\textbf{Problem.} A silicon block is cast in a crucible coated with silicon nitride, and the melt takes up nitrogen from the coating. Two wafers from the block contain the following total concentrations of dissolved nitrogen, counted in atoms:
\begin{equation}
N_A=10^{15}\ \mathrm{cm^{-3}},\qquad N_B=4 \times 10^{15}\ \mathrm{cm^{-3}}.
\end{equation}
Both have the same concentration of free interstitial oxygen, $[\mathrm{O_i}]=4 \times 10^{17}\ \mathrm{cm^{-3}}$. They are annealed together until the nitrogen species reach equilibrium, and cooling is assumed to freeze in the concentrations.

The model contains single nitrogen atoms $\mathrm{N_1}$, pairs $\mathrm{N_2}$ and complexes $\mathrm{NO}_m$ of one nitrogen atom with $m$ oxygen atoms, where $m$ is one or two. Each complex is taken to be one shallow donor; $\mathrm{N_1}$ and $\mathrm{N_2}$ are not counted as donors. The equilibrium constants at the anneal temperature are assumed parameters:
\begin{equation}
K=10^{-11}\ \mathrm{cm^3},\quad K_1=2 \times 10^{-18}\ \mathrm{cm^3},\quad K_2=3 \times 10^{-36}\ \mathrm{cm^6}.
\end{equation}
$K$ belongs to pairing, $K_m$ to the formation of $\mathrm{NO}_m$. Concentrations include all charge states, and the Fermi level during the anneal is the same in both wafers.

(a) Derive the donor concentration $D$ for the case that most nitrogen is paired.

(b) Evaluate $D$ for both wafers.

(c) Solve the full nitrogen balance, find the error of the result in (b), and derive the local exponent $p=d\ln D/d\ln N_{\mathrm{tot}}$.

\bigskip
\textbf{Solution.}

\textbf{(a) Square-root law.} The reactions are $\mathrm{N_1}+\mathrm{N_1}\rightleftharpoons\mathrm{N_2}$ and $\mathrm{N_1}+m\,\mathrm{O_i}\rightleftharpoons\mathrm{NO}_m$. For dilute species at fixed temperature and Fermi level, the law of mass action gives
\begin{equation}
[\mathrm{N_2}]=K[\mathrm{N_1}]^2,\qquad
[\mathrm{NO}_m]=K_m[\mathrm{O_i}]^m[\mathrm{N_1}].
\label{mass}
\end{equation}
A pair holds two nitrogen atoms. If most nitrogen is paired, then
\begin{equation}
\frac{N_{\mathrm{tot}}}{2}\simeq[\mathrm{N_2}]=K[\mathrm{N_1}]^2
\quad\Rightarrow\quad
[\mathrm{N_1}]\simeq\sqrt{\frac{N_{\mathrm{tot}}}{2K}} .
\label{single}
\end{equation}
Inserting this into the second relation of (\ref{mass}) and summing over the donors gives
\begin{equation}
D\simeq S\sqrt{\frac{N_{\mathrm{tot}}}{2K}},\qquad
S=K_1[\mathrm{O_i}]+K_2[\mathrm{O_i}]^2 .
\label{law}
\end{equation}
At fixed $[\mathrm{O_i}]$ the factor $S$ is constant, so $D$ grows as the square root of total nitrogen.

\textbf{(b) Numbers.} The two terms of $S$ are pure numbers, because the units of $K_m$ and $[\mathrm{O_i}]^m$ cancel:
\begin{equation}
S=0.800+0.480=1.28.
\end{equation}
The single-nitrogen concentration has the unit $\sqrt{\mathrm{cm^{-3}}/\mathrm{cm^{3}}}=\mathrm{cm^{-3}}$. From (\ref{single}),
\begin{equation}
[\mathrm{N_1}]_A=7.07 \times 10^{12}\ \mathrm{cm^{-3}},\qquad
[\mathrm{N_1}]_B=1.41 \times 10^{13}\ \mathrm{cm^{-3}}.
\end{equation}
Multiplication by $S$ gives
\begin{equation}
D_A=9.05 \times 10^{12}\ \mathrm{cm^{-3}},\qquad
D_B=1.81 \times 10^{13}\ \mathrm{cm^{-3}}.
\end{equation}
Wafer B has four times the nitrogen of wafer A and, by (\ref{law}), twice the donors.

\textbf{(c) Full balance.} Write $x=[\mathrm{N_1}]$. Counting the nitrogen atoms in single atoms, complexes and pairs gives
\begin{equation}
N_{\mathrm{tot}}=(1+S)x+2Kx^2 .
\label{balance}
\end{equation}
The positive root of this quadratic equation is
\begin{equation}
x=\sqrt{\frac{N_{\mathrm{tot}}}{2K}}
\left(\sqrt{1+\delta^2}-\delta\right),\qquad
\delta=\frac{1+S}{\sqrt{8KN_{\mathrm{tot}}}} .
\label{root}
\end{equation}
Since $D=Sx$ holds without the pairing approximation, the ratio of the approximate to the full result is
\begin{equation}
\frac{D_{\mathrm{approx}}}{D_{\mathrm{full}}}
=\frac{1}{\sqrt{1+\delta^2}-\delta}
=\sqrt{1+\delta^2}+\delta .
\end{equation}
It exceeds 1 and tends to 1 as $\delta\to0$. The square-root law therefore requires $\delta\ll1$.

For the exponent, differentiate (\ref{balance}) at fixed $S$ and $K$:
\begin{equation}
\frac{d\ln N_{\mathrm{tot}}}{d\ln x}
=\frac{(1+S)x+4Kx^2}{N_{\mathrm{tot}}}
=1+f,\qquad
f=\frac{2Kx^2}{N_{\mathrm{tot}}},
\end{equation}
where $f$ is the fraction of nitrogen atoms in pairs. Because $D$ is proportional to $x$,
\begin{equation}
p=\frac{1}{1+f}.
\end{equation}
The exponent tends to $1/2$ for complete pairing, $f\to1$, and to $1$ for vanishing pairing, $f\to0$.

Equation (\ref{root}) gives these values:

\begin{center}
\begin{tabular}{lcc}
Quantity & Wafer A & Wafer B\\
\hline
$\delta$ & $0.00806$ & $0.00403$\\
$D_{\mathrm{full}}$ in $\mathrm{cm^{-3}}$ & $8.98 \times 10^{12}$ & $1.80 \times 10^{13}$\\
Excess of the approximate $D$ in \% & $0.81$ & $0.40$\\
Paired fraction $f$ & $0.984$ & $0.992$\\
Exponent $p$ & $0.504$ & $0.502$
\end{tabular}
\end{center}

In both wafers more than nine tenths of the nitrogen is paired, which confirms the premise of (a), and the square-root law overestimates $D$ by less than one percent. These donor concentrations are results of the model with its assumed equilibrium constants.

The donor concentration $D$ from the full balance and from the square-root law is plotted against total nitrogen, with $[\mathrm{O_i}]=4 \times 10^{17}\ \mathrm{cm^{-3}}$ and the equilibrium constants of the problem held fixed. At the nitrogen contents of both wafers the curves nearly coincide. Towards much lower nitrogen contents pairing fades, and the full result becomes steeper and falls below the square-root law.

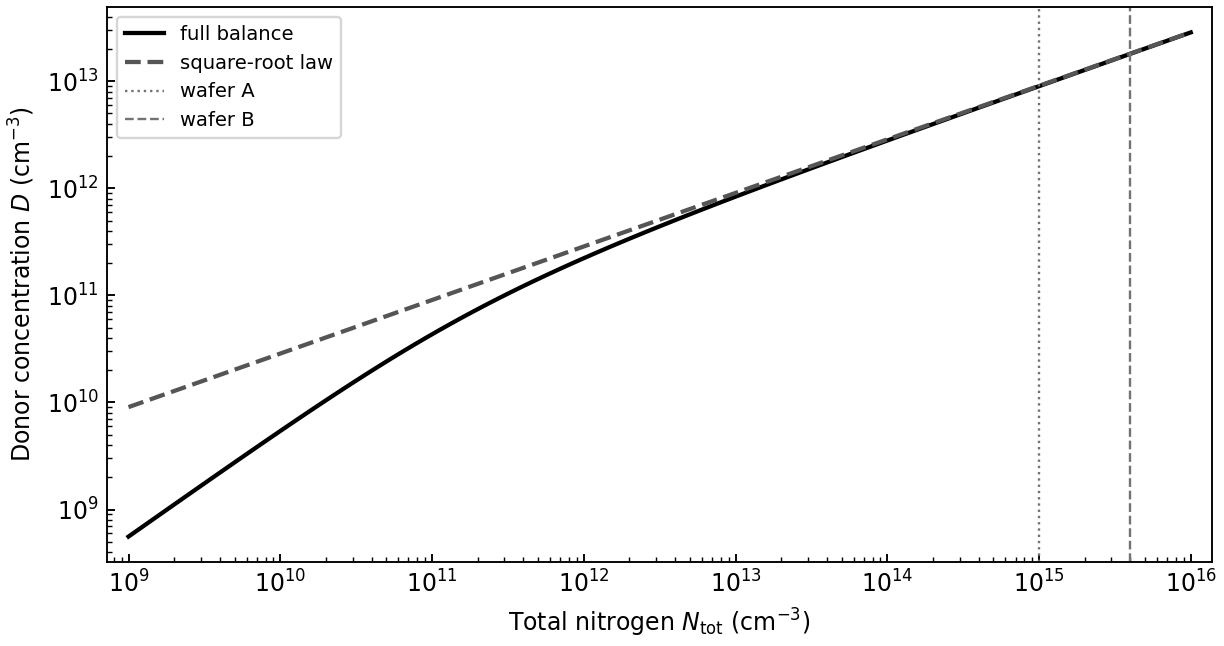

\textbf{Answer.}
\begin{equation}
D\simeq\left(K_1[\mathrm{O_i}]+K_2[\mathrm{O_i}]^2\right)
\sqrt{\frac{N_{\mathrm{tot}}}{2K}},
\end{equation}
with $D_A=9.05 \times 10^{12}\ \mathrm{cm^{-3}}$ and $D_B=1.81 \times 10^{13}\ \mathrm{cm^{-3}}$.